You are computing the pressure of a free-electron model of sodium (bare electron mass, two-electron cubic cell). Partial occupation of levels near the Fermi energy shifts the pressure away from its unsmeared value; a finite $M\times M\times M$ $k$-mesh adds a second error. You want a setting that doesn't rely on a lucky cancellation in one particular mesh sum, so require the typical sizes of the two errors, as drawn in panels (b)–(d), to add up to less than 0.1 MPa.

1. Choose the smearing function, the width $\sigma$ and the coarsest of the meshes $M=16$, 32, 64 that meet this limit.
2. Keep your smearing function. Could $M=24$ also meet the limit, and at what width? Its curve isn't drawn in panels (b)–(d), so construct what you need from those that are.

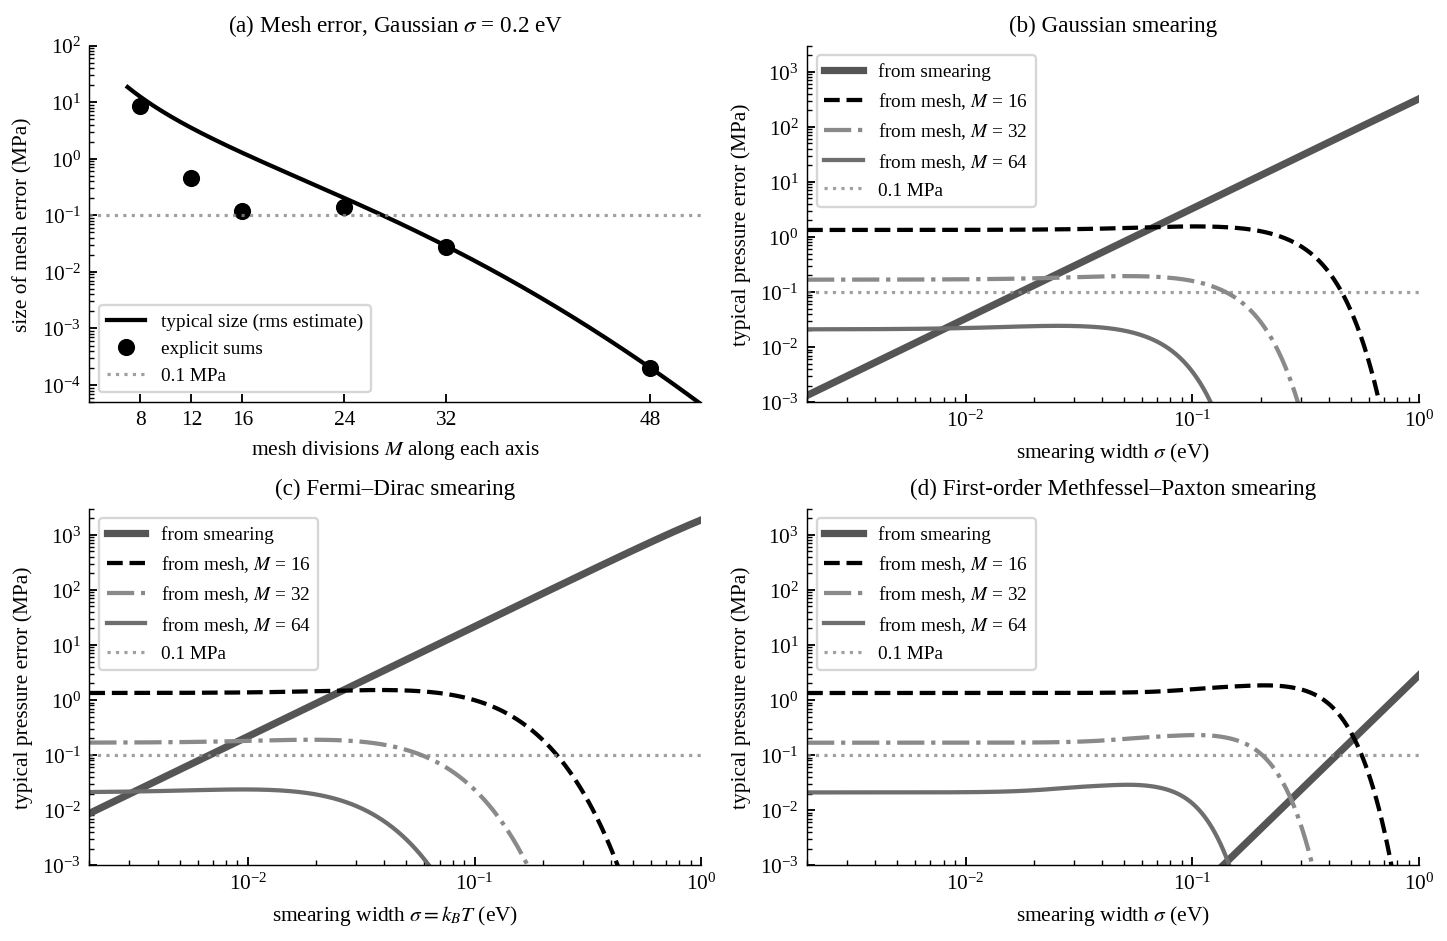

**Solution**

**1.** In each of panels (b)–(d), find where the thick smearing line crosses a mesh curve. To the left of the crossing the typical mesh error is the larger, to the right the smearing error. If the crossing lies above the dotted line, no width meets the requirement: the mesh curve stays above the limit all the way to the left, and the smearing line stays above it to the right.

All three $M=16$ crossings fail this test. For $M=32$, only one panel passes: (d), first-order Methfessel–Paxton. There the curves meet at $\sigma\approx0.27$ eV, each at about 0.016 MPa, for a total of 0.032 MPa. Choose this function, this width and $M=32$. Gaussian or Fermi–Dirac smearing would need $M=64$, with eight times as many mesh points.

**2.** Compare the dashed and dash-dotted curves in (d). Doubling $M$ lowers the plateau by a factor of 8 and moves the hump to half the width. The typical mesh error therefore has the form $M^{-3}g(M\sigma)$, where $g$ is the same function for every mesh.

Going from $M=32$ to $M=24$ thus carries the crossing point to

$$\sigma=\tfrac43\times0.27\ \text{eV}=0.36\ \text{eV},$$

with a mesh error of

$$\left(\tfrac43\right)^3\times0.016\ \text{MPa}\approx0.038\ \text{MPa}.$$

The thick line in (d) climbs about four decades per decade of width, because the $\sigma^2$ term vanishes for this function. The smearing error becomes

$$\left(\tfrac43\right)^4\times0.016\ \text{MPa}\approx0.051\ \text{MPa}.$$

The total is 0.089 MPa, so $M=24$ passes, with 42% of the mesh points of $M=32$.

The margin is thin, and the mesh curves give a typical (rms) size, not a bound. Use $M=24$ only after an explicit sum at that setting has confirmed it; otherwise keep $M=32$. Neither width should be carried over unchecked to real sodium, whose density of states has a singularity less than 1 eV above the Fermi energy, within a few $\sigma$, where the $\sigma^4$ law can fail.